# Temperley–Lieb equivalence of the Potts, loop and six-vertex models

The partition function of the square-lattice Potts model can be rewritten as a sum over loops and as a sum over arrow configurations, and one set of algebraic relations governs all three transfer matrices. At each **Predict** prompt, work out the answer before reading on.

## 1. Premises

Take a square lattice drawn in the plane, with $L$ columns, $M$ rows and free edges. It has $N=LM$ sites and $B=2N-L-M$ nearest-neighbour bonds. Each site $r$ carries a spin $\sigma_r\in\{1,\dots,q\}$, where $q\ge2$ is an integer. A bond has energy $-J$, with $J>0$, if its two spins agree, and zero otherwise. In equilibrium at temperature $T$,

$$Z=\sum_{\{\sigma\}}\prod_{\langle rr'\rangle}e^{K\delta(\sigma_r,\sigma_{r'})},\qquad K=\frac{J}{k_BT},$$

where $\delta$ is the Kronecker delta. Define

$$v=e^K-1,\qquad n=\sqrt q,\qquad x=\frac vn .$$

## 2. From spins to clusters

Since $\delta$ is 0 or 1, each bond factor equals $1+v\delta$. Expanding the product means choosing either $1$ or $v\delta$ on every bond. Call a bond *occupied* if $v\delta$ is chosen. Let $G$ be the set of occupied bonds and $|G|$ their number.

> **Predict.** What does the sum over spins give for a fixed $G$?

The deltas force all spins in a connected cluster to agree, and different clusters are independent. If $G$ has $C$ clusters, with each isolated site counted as one, the spin sum gives $q^C$. Hence

$$Z=\sum_G v^{|G|}q^{C}.\tag{1}$$

## 3. From clusters to loops

Thicken every site into a small disc and every occupied bond into a narrow ribbon. The boundary of the resulting region is a set of closed loops that do not cross. Let $\ell$ be their number.

> **Predict.** Express $\ell$ through $N$, $|G|$ and $C$. Try a single occupied square first.

Each cluster has one outer boundary, and one inner boundary for each face it encloses, so the occupied square has two loops. If $G$ encloses $f$ faces in all, then $\ell=C+f$. Euler's relation for a plane graph with $C$ components is $N-|G|+f=C$. Eliminating $f$ gives

$$C=\tfrac12\left(N+\ell-|G|\right).$$

Each term of (1) becomes $v^{|G|}n^{N+\ell-|G|}=n^Nx^{|G|}n^\ell$, so

$$Z=q^{N/2}Z_{\rm loop},\qquad Z_{\rm loop}=\sum_G x^{|G|}\left(\sqrt q\right)^{\ell}.\tag{2}$$

This is the first equivalence. Its derivation holds for any finite graph drawn in the plane without crossings.

## 4. The algebra of the transfer matrix

Now build the lattice row by row, with operators acting on the $q^L$ spin states of one row. Let $A_j$ act on spin $j$ as the $q\times q$ matrix with every entry equal to 1, and as the identity on the other spins. Let $D_j$ be diagonal, with entries $\delta(\sigma_j,\sigma_{j+1})$.

> **Predict.** Find $A_j^2$, $D_j^2$, $A_jD_jA_j$ and $D_jA_jD_j$.

In $A_j^2$ the intermediate spin takes $q$ values, so $A_j^2=qA_j$. The entries of $D_j$ are 0 or 1, so $D_j^2=D_j$. In $A_jD_jA_j$ the intermediate spin must equal $\sigma_{j+1}$, which leaves one term and gives $A_j$. In $D_jA_jD_j$ spin $j$ must equal the unchanged spin $j+1$ both before and after $A_j$ acts, which selects a diagonal entry of $A_j$ and gives $D_j$. The same arguments hold with $A_{j+1}$ in place of $A_j$.

Rescale and interleave these operators:

$$e_{2j-1}=\frac{A_j}{n},\qquad e_{2j}=nD_j .$$

The $2L-1$ operators $e_i$ then obey the **Temperley–Lieb relations**

$$e_i^2=\sqrt q\,e_i,\qquad e_ie_{i\pm1}e_i=e_i,\qquad e_ie_k=e_ke_i\quad(|i-k|\ge2).\tag{3}$$

The last relation holds because the two operators either act on different spins or are both diagonal.

A horizontal bond contributes the operator $1+vD_j=1+xe_{2j}$. A vertical bond has matrix elements $1+v\delta(\sigma_j',\sigma_j)$ between successive rows, so it contributes $A_j+v=n(x+e_{2j-1})$. Here a number added to an operator stands for that multiple of the identity. Define

$$X=\prod_{j=1}^{L-1}(1+xe_{2j}),\qquad Y=\prod_{j=1}^{L}(x+e_{2j-1}),\qquad W=X(YX)^{M-1}.$$

Let $|S\rangle$ be the sum of all spin basis states of a row; it sums freely over the first and last rows. Each of the $L(M-1)$ vertical bonds supplies a factor $n$, so

$$Z=n^{L(M-1)}\langle S|W|S\rangle .$$

The boundary can also be written in terms of the $e_i$, since $P=e_1e_3\cdots e_{2L-1}=n^{-L}|S\rangle\langle S|$. Then $PWP=n^{-L}\langle S|W|S\rangle P$, that is,

$$PWP=q^{-N/2}Z\,P=Z_{\rm loop}\,P.\tag{4}$$

## 5. The same algebra in loop diagrams

Draw $2L$ vertical strands, with strand $2j-1$ just left of column $j$ and strand $2j$ just right of it. Represent $e_i$ by a diagram that joins the incoming strands $i$ and $i+1$ with a cap $\cap$ and starts two outgoing strands with a cup $\cup$. Multiply diagrams by stacking them from bottom to top. Strands may be deformed without crossing, and each closed loop is replaced by a factor $n$.

> **Predict.** What do the diagrams for $e_i^2$ and $e_ie_{i+1}e_i$ reduce to?

In $e_i^2$ a cup meets a cap and closes one loop, giving $ne_i$. In $e_ie_{i\pm1}e_i$ no loop closes, and one strand makes a zigzag that straightens to leave $e_i$. Diagrams on disjoint pairs of strands slide past each other. The diagrams therefore obey (3).

They also reproduce the loops of Section 3:

- An occupied vertical bond lets its two strands run on, and an empty one makes them turn back. With their weights, these choices give $x+e_{2j-1}$.
- An empty horizontal bond lets strands $2j$ and $2j+1$ pass, and an occupied one joins them below and above its ribbon. These choices give $1+xe_{2j}$.

Expanding $W$ thus produces each $G$ once, with weight $x^{|G|}$. The two factors $P$ in $PWP$ close the strands below the first row and above the last, so (4) holds for the diagrams too.

## 6. From loops to arrows

The factor $n$ belongs to a whole loop. To distribute it along the loop, write

$$\sqrt q=2\cos\lambda=z^2+z^{-2},\qquad z=e^{i\lambda/2},$$

with $\lambda$ real for $q\le4$ and imaginary for $q>4$. Give each loop either of its two orientations. Assign a factor $z$ to every cup or cap traversed clockwise and $z^{-1}$ to every one traversed anticlockwise.

> **Predict.** What is the total weight of a loop with many bends, summed over its two orientations?

By the theorem of turning tangents, a simple closed curve in the plane turns through $\pm2\pi$. Each cup or cap is a half-turn, so clockwise and anticlockwise half-turns differ in number by two. The two orientations weigh $z^2$ and $z^{-2}$, and their sum is $n$ for any shape.

To express this with matrices, give every strand an arrow, $\uparrow$ or $\downarrow$. A cup or cap is clockwise when its left end points up and its right end points down. Cups and caps are therefore

$$|u\rangle=z\,|{\uparrow\downarrow}\rangle+z^{-1}|{\downarrow\uparrow}\rangle,\qquad \langle u|=z\,\langle{\uparrow\downarrow}|+z^{-1}\langle{\downarrow\uparrow}|,$$

where the bra is the transpose, without complex conjugation. On strands $i$ and $i+1$, in the basis $\uparrow\uparrow,\uparrow\downarrow,\downarrow\uparrow,\downarrow\downarrow$,

$$e_i=|u\rangle\langle u|=\begin{pmatrix}0&0&0&0\\0&z^2&1&0\\0&1&z^{-2}&0\\0&0&0&0\end{pmatrix}.\tag{5}$$

These matrices obey (3). First, $\langle u|u\rangle=n$. Second, a zigzag contains two opposite half-turns and weighs $zz^{-1}=1$. Third, matrices on disjoint pairs of strands commute.

Let $|\Omega\rangle$ be the product of cups on the pairs $(1,2),\dots,(2L-1,2L)$. Then $P=|\Omega\rangle\langle\Omega|$, and summing over arrows restores the factor $n$ for each loop:

$$Z=q^{N/2}\langle\Omega|W|\Omega\rangle.\tag{6}$$

Thus spins, diagrams and arrows give the same scalar in (4).

## 7. The six vertex weights

Each factor of $W$ is now a vertex at the midpoint of a bond, with two lower legs and two upper legs. View it as the crossing of two diagonal lines, one running from lower left to upper right and the other from lower right to upper left.

Both (5) and the identity conserve the number of up arrows, so two arrows enter each vertex and two leave. Six configurations meet this rule. Written as lower pair $\to$ upper pair, their weights are named as follows:

- $a$ for $\uparrow\uparrow\to\uparrow\uparrow$ and $\downarrow\downarrow\to\downarrow\downarrow$;
- $b$ for $\uparrow\downarrow\to\downarrow\uparrow$ and $\downarrow\uparrow\to\uparrow\downarrow$;
- $c_+$ for $\uparrow\downarrow\to\uparrow\downarrow$, and $c_-$ for $\downarrow\uparrow\to\downarrow\uparrow$.

Reading them from (5) gives:

| Potts bond | Operator | $a$ | $b$ | $c_\pm$ |
|---|---|---|---|---|
| horizontal | $1+xe_i$ | $1$ | $x$ | $1+xz^{\pm2}$ |
| vertical | $x+e_i$ | $x$ | $1$ | $x+z^{\pm2}$ |

> **Predict.** Evaluate the anisotropy parameter $\Delta=(a^2+b^2-c_+c_-)/(2ab)$ for each row. For which $x$ are the rows the same?

In both rows $a^2+b^2=1+x^2$, $ab=x$ and $c_+c_-=1+x^2+nx$. Therefore

$$\Delta=-\frac{\sqrt q}{2}\tag{7}$$

at every temperature. The ratio $a/b$, however, is $1/x$ on horizontal bonds and $x$ on vertical bonds. For $x\ne1$ the vertex model is staggered, with two kinds of vertex. At $x=1$ the rows coincide, with $a=b=1$ and $c_\pm=(z+z^{-1})z^{\pm1}$.

> **Predict.** Can the factors $z^{\pm1}$ be removed from the interior?

Count an up arrow as $+1$ and a down arrow as $-1$. Let $\alpha$ be the arrow on the lower-left leg and $\beta$ the arrow on the upper-right leg. The factor $z^{(\alpha-\beta)/2}$ equals 1 at $a$ and $b$ vertices and $z^{\pm1}$ at $c_\pm$ vertices. The upper-right leg of one vertex is the lower-left leg of the next on the same diagonal, so these factors cancel along each diagonal except at its two ends.

At $x=1$, that is at $e^K=1+\sqrt q$, the sum $q^{-N/2}Z$ is therefore the partition function of a **homogeneous six-vertex model** with

$$a=b=1,\qquad c=2\cos\frac\lambda2=\sqrt{2+\sqrt q},\qquad \Delta=-\frac{\sqrt q}{2},\tag{8}$$

where $c$ is the common weight of the last two configurations. Its boundary weights are those of $|\Omega\rangle$ and $\langle\Omega|$, together with the factors left at the ends of the diagonals.

## 8. The homogeneous point is self-dual

Place a dual site in every face of the lattice, including the outer face, and draw a dual bond across every bond. Occupy a dual bond when the bond it crosses is empty.

> **Predict.** What happens to $\ell$ and to $|G|$?

Each loop separates a cluster from a dual cluster, so $\ell$ is unchanged, while $|G|$ becomes $B-|G|$. Hence $Z_{\rm loop}(x)=x^BZ_{\rm loop}^{\rm dual}(1/x)$.

The dual graph is an $(L-1)\times(M-1)$ square lattice plus one outer site, attached by $2(L+M-2)$ bonds. Removing one of these bonds changes the logarithm of the Potts partition function by at most its coupling constant. For $L=M\to\infty$ both lattices therefore share the limit $\phi(x)=\lim N^{-1}\ln Z_{\rm loop}$, which exists because the interaction is bounded and of finite range. Since $B/N\to2$,

$$\phi(x)=2\ln x+\phi(1/x).\tag{9}$$

A singularity at $x$ implies one at $1/x$. On the premise that the model has a single transition at positive $x$, that transition lies at $x=1$.

The probability that two neighbours agree, averaged over bonds, is $p=B^{-1}\partial\ln Z/\partial K$. Because $\ln Z$ is convex in $K$, the derivative commutes with the limit wherever $\phi$ is differentiable. With $dx/dK=x+1/n$, this gives $p=\tfrac12(x+1/n)\phi'(x)$. Now restrict to $q\le4$, and take as a further premise that $\phi$ is differentiable at $x=1$. Differentiating (9) there gives $\phi'(1)=2-\phi'(1)$, so $\phi'(1)=1$ and

$$p_*=\frac12\left(1+\frac1{\sqrt q}\right)\qquad(q\le4).\tag{10}$$

## 9. Illustration: a three-state model adlayer

Let every site of a square substrate hold one adsorbed molecule with $q=3$ equivalent states. Neighbours in the same state lower the energy by an assumed $J=$ 30 meV, so the results below belong to this model.

> **Predict.** Find $\lambda$, the vertex weight $c$ and the temperature $T_*$ at which the vertex model is homogeneous.

From $2\cos\lambda=\sqrt3$ we get $\lambda=\pi/6$. Equation (8) gives $c=$ 1.932 and $\Delta=$ −0.866. The condition $x=1$ gives $K_*=\ln(1+\sqrt3)=$ 1.005, so $T_*=J/(k_BK_*)=$ 346 K.

The weight ratios $a/b$ of the two kinds of vertex cross only at $T_*$, where both equal 1; at every other temperature the vertex model is staggered. The curves show $a/b=x$ for vertical bonds and $a/b=1/x$ for horizontal bonds against $T$, for $q=$ 3 and $J=$ 30 meV. The anisotropy is the same for both kinds and stays at $\Delta=$ −0.866 throughout.

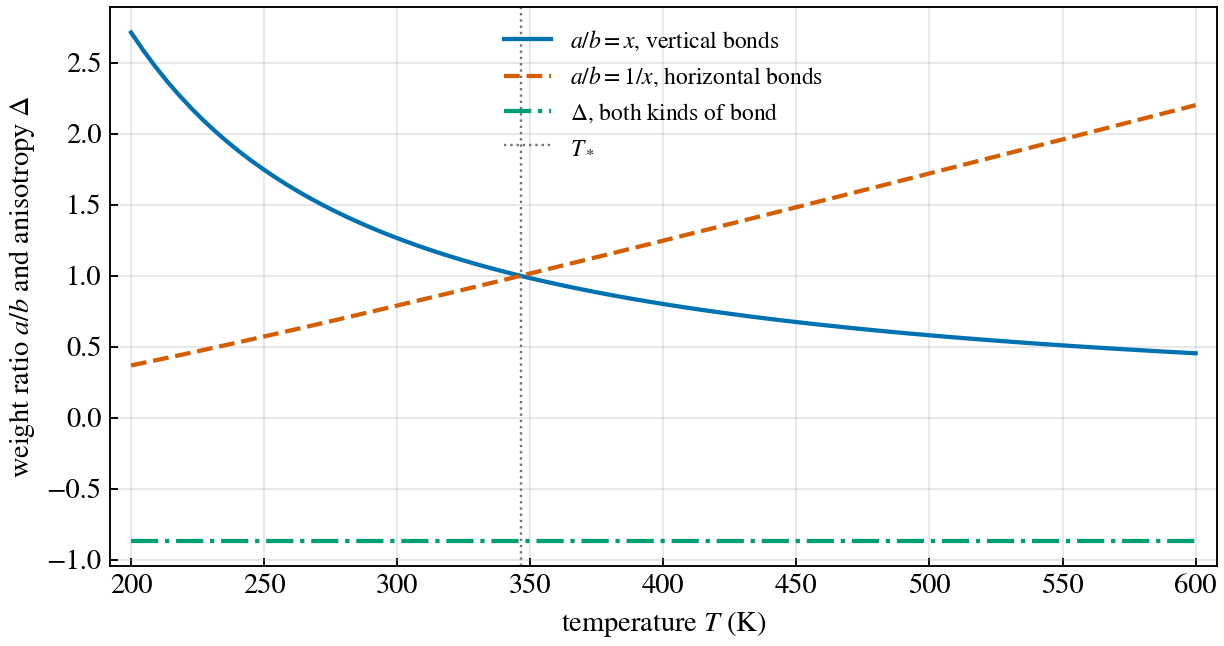

Now evaluate $Z$ at $T_*$ in three ways for a $2\times2$ island, whose four bonds form a ring.

**Spins.** The bond matrix $A+v$, with $A$ the $q\times q$ matrix of ones, has the eigenvalue $q+v$ once and the eigenvalue $v$ with multiplicity $q-1$. The trace of its fourth power is $Z=(q+v)^4+(q-1)v^4$. With $v=\sqrt3$ this equals 519.415.

**Loops.** For $|G|=0,1,2,3,4$ there are $1,4,6,4,1$ bond sets, with $\ell=4,3,2,1,2$ loops respectively. Thus

$$Z_{\rm loop}=n^4+4xn^3+6x^2n^2+4x^3n+x^4n^2 .$$

At $x=1$ this is 57.7128, and multiplication by $q^{N/2}=9$ gives $Z=$ 519.415.

**Arrows.** Insert the matrices (5) on four strands, with $z=e^{i\pi/12}$, into (6):

$$Z=9\,\langle\Omega|(1+e_2)(1+e_1)(1+e_3)(1+e_2)|\Omega\rangle .$$

Multiplying out the $16\times16$ matrices gives the real value 519.415, in agreement with the other two sums.

For the infinite adlayer, under the two premises of Section 8, the ordering transition lies at $T_*=$ 346 K. By (10), neighbouring molecules there share a state with probability $p_*=$ 0.789, and the interaction energy per molecule is $-2Jp_*=$ −47.3 meV.